# Ballistic conductance of a hard-wall metal nanowire: the perimeter term

## What is to be shown

**Student:** I have a round metal wire and free electrons. The Fermi disk and the cross-section give a number of modes proportional to the area. Why should the perimeter appear at all?

**Lecturer:** Because the wave function must vanish on the wall. The claim is

$$
\bar G=\frac{2e^2}{h}\left[\frac{k_F^2A}{4\pi}-\frac{k_FP}{4\pi}\right]
$$

to the two leading orders in large $k_F$ times width. Here $A$ is the cross-section, $P$ its perimeter, $e$ the elementary charge, and the bar means smoothed in $k_F$. The section is smooth and simply connected.

**Student:** Before the walls, justify the prefactor. Fast modes should carry more current than slow ones.

**Lecturer:** Take a uniform wire without scattering, between contacts that feed every mode and reflect nothing. The transverse modes obey $-\nabla^2\psi_n=k_n^2\psi_n$ with $\psi_n=0$ on the wall, and the energy is $E=\hbar^2(k_n^2+k_z^2)/2m$. A small voltage $V$ opens an energy window $eV$ at zero temperature. One open mode of one spin then carries

$$
I=e\int\frac{dk_z}{2\pi}\,v_z=e\int\frac{dE}{2\pi\hbar}=\frac{e^2}{h}V ,
$$

since $v_z\,dk_z=dE/\hbar$. The velocity cancels against the density of states. With two spins, $G=(2e^2/h)N(k_F)$, where $N(k)$ counts the modes with $k_n<k$. The contacts fix $k_F$, measured from the bottom of the well.

**Student:** Then $N$ is an integer, and your bracket is not.

**Lecturer:** Hence the smoothing, which needs a definition. Let $f(s)$ be a weight that falls off smoothly, and let $\Lambda$ be a large wave number. The smoothed count $\bar N(k)=\alpha k^2+\beta k$ is the function that reproduces broad sums over modes:

$$
\sum_n f\!\left(\frac{k_n^2}{\Lambda^2}\right)=\int_0^\infty f\!\left(\frac{k^2}{\Lambda^2}\right)(2\alpha k+\beta)\,dk+O(1),\qquad \Lambda\to\infty .
$$

The $\alpha$ term grows as $\Lambda^2$ and the $\beta$ term as $\Lambda$, so one weight fixes both coefficients. The first route takes $f=e^{-s}$, the second $f=(1+s)^{-2}$.

**Student:** Two weights could give two different answers.

**Lecturer:** Not here, because

$$
\frac{1}{(1+s)^2}=\int_0^\infty \tau e^{-\tau}e^{-\tau s}\,d\tau .
$$

The second weight is a mixture of exponentials, so an expansion for the first implies the one for the second with the same $\alpha$ and $\beta$.

## First route: diffusion and an image

**Lecturer:** Put $t=1/\Lambda^2$ and define

$$
K(t)=\sum_n e^{-tk_n^2}.
$$

Consider the function $p(\mathbf r,\mathbf r';t)=\sum_n\psi_n(\mathbf r)\psi_n(\mathbf r')e^{-tk_n^2}$ with real, normalised $\psi_n$. It solves $\partial_tp=\nabla^2p$, vanishes on the wall and starts as $\delta(\mathbf r-\mathbf r')$. Normalisation gives

$$
K(t)=\int_A p(\mathbf r,\mathbf r;t)\,d^2r .
$$

**Student:** Ballistic electrons do not diffuse.

**Lecturer:** The variable $t$ is an area, not a time. The diffusion equation is a way to evaluate a sum over the same $k_n$. Its use is that for small $t$ the function $p$ spreads over a distance of order $\sqrt t$, so a point feels the wall only within that distance.

Far from the wall, $p(\mathbf r,\mathbf r;t)=1/(4\pi t)$. At distance $x$ from a straight wall, subtract an image source behind it. Source and image are $2x$ apart, hence

$$
p(\mathbf r,\mathbf r;t)=\frac{1}{4\pi t}\left[1-e^{-(2x)^2/4t}\right]=\frac{1}{4\pi t}\left[1-e^{-x^2/t}\right].
$$

At $x=0$ this vanishes, as the wall condition demands.

**Student:** My wire is round. It has no straight wall anywhere.

**Lecturer:** Measure lengths in units of $\sqrt t$. A wall of curvature $c$ then has the scaled curvature $c\sqrt t$, which tends to zero. The first correction to $p(\mathbf r,\mathbf r;t)$ is therefore $1/t$ times $c\sqrt t$ times a function of $x/\sqrt t$ that decays away from the wall. Integration over $x$ supplies another $\sqrt t$. The result is a constant times $\oint c\,ds$, with no power of $t$ left. The area element $(1-cx)\,dx\,ds$ gives a correction of the same order. Both belong to the $O(1)$ remainder.

**Student:** So I integrate the straight-wall expression along the perimeter.

**Lecturer:** Yes, with the upper limit of $x$ moved to infinity, which changes the integral by an exponentially small amount as $t\to0$:

$$
K(t)=\frac{A}{4\pi t}-\frac{P}{4\pi t}\int_0^\infty e^{-x^2/t}dx+O(1)
=\frac{A}{4\pi t}-\frac{P}{8\sqrt{\pi t}}+O(1).
$$

The integral is $\sqrt{\pi t}/2$. Now insert the smoothed count in the definition:

$$
\int_0^\infty e^{-tk^2}(2\alpha k+\beta)\,dk=\frac{\alpha}{t}+\frac{\beta}{2}\sqrt{\frac{\pi}{t}} .
$$

Comparing powers of $t$ gives

$$
\alpha=\frac{A}{4\pi},\qquad \beta=-\frac{P}{8\sqrt\pi}\cdot\frac{2}{\sqrt\pi}=-\frac{P}{4\pi}.
$$

With $G=(2e^2/h)N$ this is the claim.

**Student:** The minus sign came from the image. Can I see it without one?

**Lecturer:** The wall absorbs the diffusing quantity, so the density that returns to its starting point is smaller than in open space. Fewer returns mean a smaller $K$, and $\beta$ is negative.

## Second route: Bessel functions of the round wire

**Student:** I still distrust the tangent line. Can you do the circle with its curvature kept?

**Lecturer:** Let the radius be $R$. The modes are $J_{|m|}(k_nr)e^{im\varphi}$ with integer $m$, and the wall condition gives $k_n=j_{|m|,n}/R$, where $j_{m,n}$ is the $n$-th positive zero of $J_m$. Take $\Lambda=\kappa$, $z=\kappa R$ and $w=z^2$. The weight $(1+s)^{-2}$ leads to

$$
S=\sum_{m=-\infty}^{\infty}w^2T_{|m|},\qquad T_m=\sum_{n\ge1}\frac{1}{(j_{m,n}^2+w)^2}.
$$

**Student:** That needs all the zeros.

**Lecturer:** The product over zeros supplies them together. For $m\ge0$,

$$
z^{-m}I_m(z)=\frac{1}{2^m m!}\prod_{n\ge1}\left(1+\frac{z^2}{j_{m,n}^2}\right),
$$

where $I_m$ is the modified Bessel function. Take the logarithm and differentiate with respect to $w$. With $q=zI_m'(z)/I_m(z)$,

$$
\sum_{n\ge1}\frac{1}{j_{m,n}^2+w}=\frac{q-m}{2w},\qquad T_m=-\frac{d}{dw}\,\frac{q-m}{2w}.
$$

The differential equation of $I_m$ is $(z\,d/dz)^2I_m=(m^2+z^2)I_m$. In terms of $q$ it reads

$$
z\frac{dq}{dz}+q^2=m^2+z^2 .
$$

Let $s_m=\sqrt{m^2+w}$ be large. Since $I_m$ grows with $z$, the positive root applies and $q=s_m+q_1+q_2+\dots$. Order by order,

$$
z\frac{ds_m}{dz}+2s_mq_1=0\;\Rightarrow\;q_1=-\frac{w}{2s_m^2},
$$

$$
z\frac{dq_1}{dz}+q_1^2+2s_mq_2=0\;\Rightarrow\;q_2=\frac{w(4m^2-w)}{8s_m^5}.
$$

**Student:** Which of these terms is the wall?

**Lecturer:** Keep $s_m$ and $q_1$ first. Differentiation gives

$$
T_m\simeq\frac{s_m-m}{2w^2}-\frac{1}{4ws_m}-\frac{1}{4s_m^4}.
$$

Replace the sum over all $m$ by twice the integral over $m\ge0$, and set $m=\sqrt w\,u$. The first two terms yield

$$
\frac{2}{w}\int_0^\infty\left[\frac{\sqrt{1+u^2}-u}{2}-\frac{1}{4\sqrt{1+u^2}}\right]du
=\frac{2}{w}\left[\frac{u(\sqrt{1+u^2}-u)}{4}\right]_0^\infty=\frac{1}{4w},
$$

because $u(\sqrt{1+u^2}-u)\to1/2$ for large $u$. The third term yields

$$
-\frac{1}{2w^{3/2}}\int_0^\infty\frac{du}{(1+u^2)^2}=-\frac{\pi}{8w^{3/2}} .
$$

The first result will become the area term, the second the perimeter term.

**Student:** You replaced a sum by an integral, and the summand contains $|m|$, which has a corner at zero. That could cost you a term as large as the wall's.

**Lecturer:** The Euler–Maclaurin formula settles it. For a summand $g(|m|)$,

$$
\sum_{m=-\infty}^{\infty}g(|m|)=2\int_0^\infty g(m)\,dm-\frac{g'(0)}{6}+\dots
$$

Here $g'(0)=-1/(2w^2)$ from the term $-m/(2w^2)$, so the corner adds $1/(12w^2)$. The term $q_2$ adds

$$
-\frac{d}{dw}\,2\int_0^\infty\frac{4m^2-w}{16s_m^5}\,dm=-\frac{d}{dw}\,\frac{1}{12w}=\frac{1}{12w^2}.
$$

After multiplication by $w^2$ both are constants:

$$
S=\frac{z^2}{4}-\frac{\pi z}{8}+\frac16+\dots
$$

The corner does not reach the wall term, which grows with $z$.

**Student:** Give me a number that does not rely on the expansion.

**Lecturer:** With $r=I_{m+1}(z)/I_m(z)$, differentiating the logarithm without expanding it gives

$$
T_m=\frac{1}{4z^2}\left[r^2+\frac{2(m+1)}{z}r-1\right].
$$

At $z$ = 10, adding $w^2T_{|m|}$ for $|m|$ up to 150 gives 21.21. The three terms of the expansion give 21.24. Without the wall term they would give 25.17.

**Student:** And how do I get back to $\alpha$ and $\beta$?

**Lecturer:** Insert the smoothed count with the second weight:

$$
\int_0^\infty\frac{2\alpha k+\beta}{(1+k^2/\kappa^2)^2}\,dk=\alpha\kappa^2+\frac{\pi}{4}\beta\kappa .
$$

Comparison with $S$ at $z=\kappa R$ gives $\alpha=R^2/4$ and $\beta=-R/2$. For the circle $A=\pi R^2$ and $P=2\pi R$, so these are $A/4\pi$ and $-P/4\pi$.

**Student:** For the circle. An ellipse has no reason to care.

**Lecturer:** A further premise carries the result over: the two leading terms are sums of local contributions. An interior element $dA$ has no length scale besides $1/k$, so its dimensionless contribution is $a\,k^2dA$ with a pure number $a$. A wall element $ds$ likewise contributes $b\,k\,ds$. Its curvature $c$ enters through $c/k$ and shifts the total by $O(1)$. Hence $\alpha=aA$ and $\beta=bP$ for every smooth section, and the circle fixes $a=1/4\pi$ and $b=-1/4\pi$. That is the general claim again.

## A model wire of the stated diameter

**Student:** Now put in a wire.

**Lecturer:** Take a model free-electron metal wire with a diameter of 3 nm and an assumed $k_F$ of 12 nm$^{-1}$. Then $k_FR$ = 18, and the counts and the resistances $1/G$ of this model are as follows.

| Count | Modes | $1/G$ (Ω) |
|---|---|---|
| Area term alone | 81 | 159 |
| Area and perimeter terms | 72 | 179 |
| Zeros $j_{\lvert m\rvert,n}<k_FR$, counted | 73 | 177 |

**Student:** The last two rows differ. Which one is wrong?

**Lecturer:** Neither. The counted number is the unsmoothed $N$ at one value of $k_F$, and the row above it is $\bar N$. At this $k_F$ the perimeter term brings the formula closer to the counted number than the area term alone.

The plot below shows both formulas for a round wire against $k_FR$, with the counted number $N$ as points at whole-number values of $k_FR$; the model wire is the point at the right edge, $k_FR$ = 18. The area term alone lies above every point, while the points stay close to the curve that includes the perimeter term.

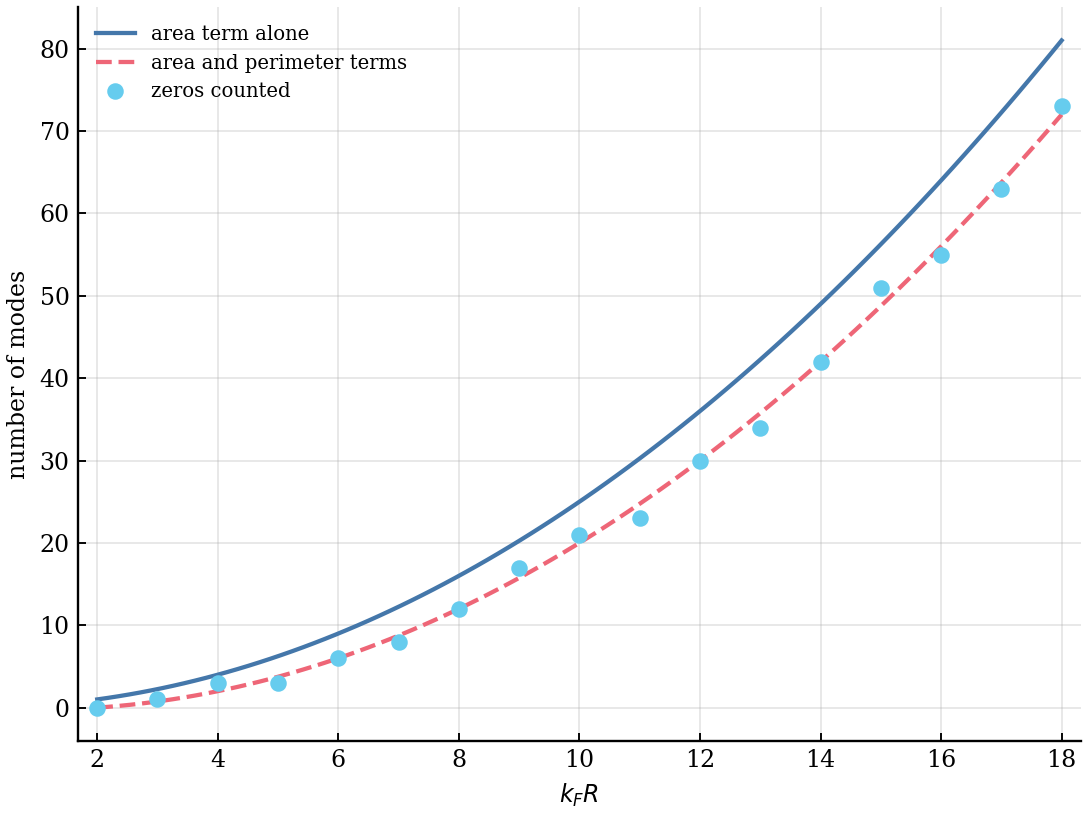

**Student:** Is there a picture for the missing modes?

**Lecturer:** Factor the bracket:

$$
\bar N=\frac{k_F^2}{4\pi}\left(A-\frac{P}{k_F}\right).
$$

To this order the wall removes a strip of width $1/k_F$ from the conducting section. In the model wire the strip is 0.0833 nm wide. The relative loss is $P/(k_FA)=4/(k_FD)$ for diameter $D$, here 11.1 percent. Halving the diameter at fixed $k_F$ doubles the relative loss.

## What each route assumes

**Student:** If both routes start from the same modes, in what sense are they independent?

**Lecturer:** They share the physics and the definition of smoothing, and they evaluate the mode sum by different means. The shared premises are:

- free, independent electrons with spin degeneracy and one isotropic mass;
- a uniform wire with hard walls and no scattering;
- reflectionless contacts that fix $k_F$;
- zero temperature and small voltage;
- large $k_F$ times width, with terms of order one in $\bar N$ left out.

The diffusion route further assumes:

- a smooth wall, whose curvature radius is large against $\sqrt t$ as $t\to0$;
- a local expansion of $p$ near the wall in powers of $c\sqrt t$.

It does not need a solvable shape.

The Bessel route further assumes:

- a circular section, so that the modes separate in $r$ and $\varphi$;
- the expansion of $q$ for large $\sqrt{m^2+z^2}$, used for all $m$;
- locality of the two leading terms, if the result is to cover other smooth sections.

**Student:** So for my round wire, the second route never uses the tangent line or locality.

**Lecturer:** Correct. It keeps the circular wall throughout and finds the same $-k_FP/4\pi$. The flat-wall step of the first route is thereby confirmed for the circle at the order of the perimeter term.